Appendix: Spacing and undercooling of a coupled rod eutectic

A.1 Premises and conventions

Two solid phases grow together from a liquid of eutectic composition. Phase 1 forms parallel rods and phase 2 the matrix around them. The front advances at constant speed v along z, and the coordinates move with it, so that the liquid fills z > 0. Composition C is the atomic fraction of the element in which the rods are rich. The derivation rests on the following premises.

(a) Each rod of radius a lies on the axis of a circular cell of radius R, and no solute crosses r = R. The spacing is defined as λ = 2R. The rod fraction is f = a²/R².

(b) The solids have fixed compositions C₁ and C₂, with ΔC = C₁ − C₂ > 0. There is no diffusion in the solids, and all phases have the same number of atoms per volume.

(c) The liquid is at rest, has diffusivity D, and has the eutectic composition C₀ far from the front. The state is steady.

(d) The diffusion field is calculated for a flat front at z = 0. The shape of the front enters through its curvature κ, the sum of the two principal curvatures, which is positive where the solid bulges into the liquid.

(e) The front has one temperature T and is in local equilibrium. With T₀ the eutectic temperature, m₁ and m₂ the positive magnitudes of the liquidus slopes, and Γ₁ and Γ₂ the Gibbs–Thomson coefficients,

on phase 1: T = T₀ + m₁(C − C₀) − Γ₁κ,
on phase 2: T = T₀ − m₂(C − C₀) − Γ₂κ.

(f) Where rod, matrix and liquid meet, the two solid–liquid interfaces are inclined to the plane z = 0 by fixed angles θ₁ and θ₂, each phase bulging into the liquid.

(g) vR/D is small, and the diffusion field is kept to leading order in it.

(h) Of all spacings possible at a given speed, the one with the smallest undercooling ΔT = T₀ − T is selected. This is a separate premise, used from section A.5 on.

A.2 Diffusion field

In the moving coordinates the steady diffusion equation is

∂²C/∂r² + (1/r) ∂C/∂r + ∂²C/∂z² + (v/D) ∂C/∂z = 0.

Separated solutions that are regular on the axis have the form J₀(γr/R) exp(−qz). The condition of no flux at r = R requires J₁(γ) = 0. Let γₙ, n = 1, 2, …, be the positive zeros of J₁. Insertion into the diffusion equation gives

qₙ² − (v/D) qₙ − γₙ²/R² = 0,

and decay into the liquid selects the positive root

qₙ = v/(2D) + √[(v/(2D))² + (γₙ/R)²].

Together with the solutions that do not depend on r, the field is

C = C₀ + b exp(−vz/D) + Σ Bₙ J₀(γₙr/R) exp(−qₙz).

Conservation of solute at the front reads

−D ∂C/∂z = v [C(r,0) − Cₛ(r)],

where Cₛ = C₁ for r < a and Cₛ = C₂ for r > a. Expand Cₛ in the same functions, with mean value s₀ and coefficients sₙ.

The part that does not depend on r gives vb = v(C₀ + b − s₀), hence s₀ = C₀. The solid therefore has the mean composition of the liquid far away:

f C₁ + (1 − f) C₂ = C₀, or f = (C₀ − C₂)/ΔC.

The amplitude b remains free and will be fixed by the common temperature of the two phases.

The other parts give D qₙ Bₙ = v(Bₙ − sₙ). With xₙ = vR/(2Dγₙ), one has

D qₙ − v = (Dγₙ/R) [√(1 + xₙ²) − xₙ],

and therefore

Bₙ = −(vR sₙ/(Dγₙ)) [√(1 + xₙ²) + xₙ].

By premise (g) the last bracket is replaced by 1, its value at xₙ = 0:

Bₙ = −vR sₙ/(Dγₙ).

A.3 Mean compositions at the front

Two integrals are needed:

∫₀ᵃ J₀(γₙr/R) r dr = (aR/γₙ) J₁(γₙ√f),
∫₀ᴿ J₀²(γₙr/R) r dr = (R²/2) J₀²(γₙ).

The first follows from d[xJ₁(x)]/dx = xJ₀(x). The second is the norm of the functions, which are orthogonal with weight r. Since J₁(γₙ) = 0, the integral of J₀(γₙr/R) r over the whole cell vanishes, so the constant C₂ contributes nothing to sₙ and the excess ΔC on the rod gives

sₙ = 2ΔC √f J₁(γₙ√f) / [γₙ J₀²(γₙ)].

The area average of J₀(γₙr/R) over the rod is

2J₁(γₙ√f)/(γₙ√f).

Because the integral over the cell vanishes, the average over the matrix is −f/(1 − f) times this value. Define

S(f) = Σ J₁²(γₙ√f) / [γₙ³ J₀²(γₙ)] and P = 4S vRΔC/D.

Multiplying Bₙ by the two averages and summing gives the mean liquid compositions at the front:

over the rod: ⟨C⟩₁ = C₀ + b − P,
over the matrix: ⟨C⟩₂ = C₀ + b + P f/(1 − f).

The rods take up solute, so the liquid in front of them is poorer in it than the liquid in front of the matrix.

A.4 Mean curvatures and growth relation

Let the front have the height h(r), with slope h′. Its curvature is

κ = −(1/r) d/dr [r h′/√(1 + h′²)].

The quantity h′/√(1 + h′²) is the sine of the inclination. The boundary term r h′/√(1 + h′²) vanishes on the axis. The inclination vanishes at r = R by symmetry between neighbouring cells. At the rod edge the sine is −sin θ₁ on the rod side and +sin θ₂ on the matrix side. Integration over each phase, divided by its projected area, gives

⟨κ⟩₁ = 2 sin θ₁/a = 2 sin θ₁/(√f R),
⟨κ⟩₂ = 2a sin θ₂/(R² − a²) = 2√f sin θ₂/[(1 − f)R].

The temperature is the same at every point of the front. Averaging the equilibrium relations in (e) over each phase therefore leaves ΔT unchanged:

ΔT = −m₁(b − P) + Γ₁⟨κ⟩₁,
ΔT = m₂[b + P f/(1 − f)] + Γ₂⟨κ⟩₂.

Divide the first relation by m₁ and the second by m₂, then add them. The amplitude b cancels, and 1 + f/(1 − f) = 1/(1 − f). With 1/m = 1/m₁ + 1/m₂,

ΔT = m [P/(1 − f) + Γ₁⟨κ⟩₁/m₁ + Γ₂⟨κ⟩₂/m₂].

Inserting P, the curvatures and R = λ/2 yields the growth relation

ΔT = K₁λv + K₂/λ,

K₁ = 2m S(f) ΔC / [D(1 − f)],
K₂ = 4m { Γ₁ sin θ₁/(m₁√f) + Γ₂√f sin θ₂/[m₂(1 − f)] }.

Neither coefficient contains v or λ. The first term comes from the lateral transport of solute between the phases, the second from the curvature of the front.

A.5 Selected spacing

The growth relation is one equation for the two unknowns ΔT and λ. Premise (h) supplies the second condition. For K₁, K₂, v and λ positive, completing the square gives

ΔT = 2√(K₁K₂v) + [√(K₁λv) − √(K₂/λ)]².

The square is smallest, namely zero, when K₁λv = K₂/λ. Hence

λ²v = K₂/K₁,
ΔT = 2√(K₁K₂v),
λΔT = 2K₂.

At the selected spacing, diffusion and curvature each account for half of the undercooling. The spacing falls as v^(−1/2) and the undercooling rises as v^(1/2), so their product is independent of speed.

The same spacing gives the greatest speed at fixed undercooling. With u = 1/λ, the growth relation becomes K₁v = uΔT − K₂u². This parabola has its maximum at u = ΔT/(2K₂), which is again λΔT = 2K₂, and there v = ΔT²/(4K₁K₂).

A.6 Illustration: a model of Sn-0.7Cu with Cu₆Sn₅ rods

Consider a model solder with 0.7 percent Cu by mass, the rest Sn, growing at v = 20 µm/s. Its eutectic composition is assumed to equal the alloy composition. The rods have the composition Cu₆Sn₅, so C₁ = 6/11, and the matrix is assumed to be free of Cu, so C₂ = 0. Equal atomic density and isotropic interfaces are likewise assumptions of the model. With atomic masses of 63.55 amu for Cu and 118.71 amu for Sn, the atomic fraction of Cu is C₀ = 0.0130, and the rod fraction is f = C₀/C₁ = 0.0238.

The remaining parameters are assumed:

D = 1000 µm²/s
m₁ = 2000 K and m₂ = 400 K, per unit atomic fraction
Γ₁ = Γ₂ = 0.1 K µm
θ₁ = θ₂ = 30°

The zeros of J₁ are taken from the first three terms of McMahon's expansion,

γₙ ≈ u/4 − 3/(2u) + 3/(2u³), u = (4n + 1)π.

Summing 120 terms gives S = 0.0262; halving the number of terms changes S by less than one part in a thousand. The coefficients are then

K₁ = 0.00976 K s/µm²,
K₂ = 0.242 K µm.

The selected state follows from section A.5:

λ = √[K₂/(K₁v)] = 1.11 µm,
ΔT = 2√(K₁K₂v) = 0.435 K,
λΔT = 2K₂ = 0.485 K µm.

The diffusion term K₁λv and the curvature term K₂/λ are compared with their sum ΔT as functions of the spacing, at the fixed speed v = 20 µm/s and with the parameters of the model solder given above. The two terms cross at the selected spacing of 1.11 µm, where the sum has its minimum. At smaller spacings the curvature term is the larger one, at greater spacings the diffusion term.

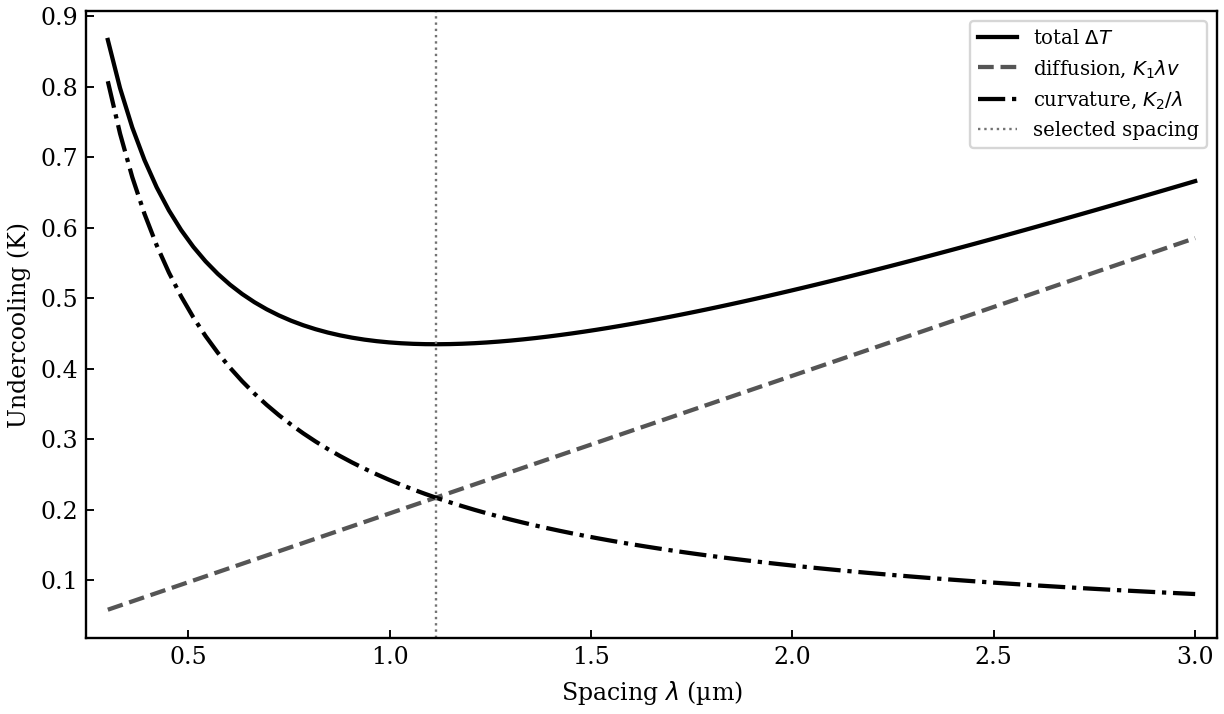

The rod radius is a = √f λ/2 = 86.0 nm. If the circular cells stand for the equal-area cells of a hexagonal array, the distance d between neighbouring rod axes obeys (√3/2)d² = πλ²/4, which gives d = 1.06 µm.

Premise (g) can be checked with the bracket dropped in section A.2. Since xₙ decreases with n, every term of S would be multiplied by a factor between 1 and √(1 + x₁²) + x₁. At the calculated spacing this changes K₁ by at most 0.15 percent.

At four times the speed, the model gives a spacing of 0.557 µm and an undercooling of 0.870 K: half the spacing, twice the undercooling, and the same product λΔT.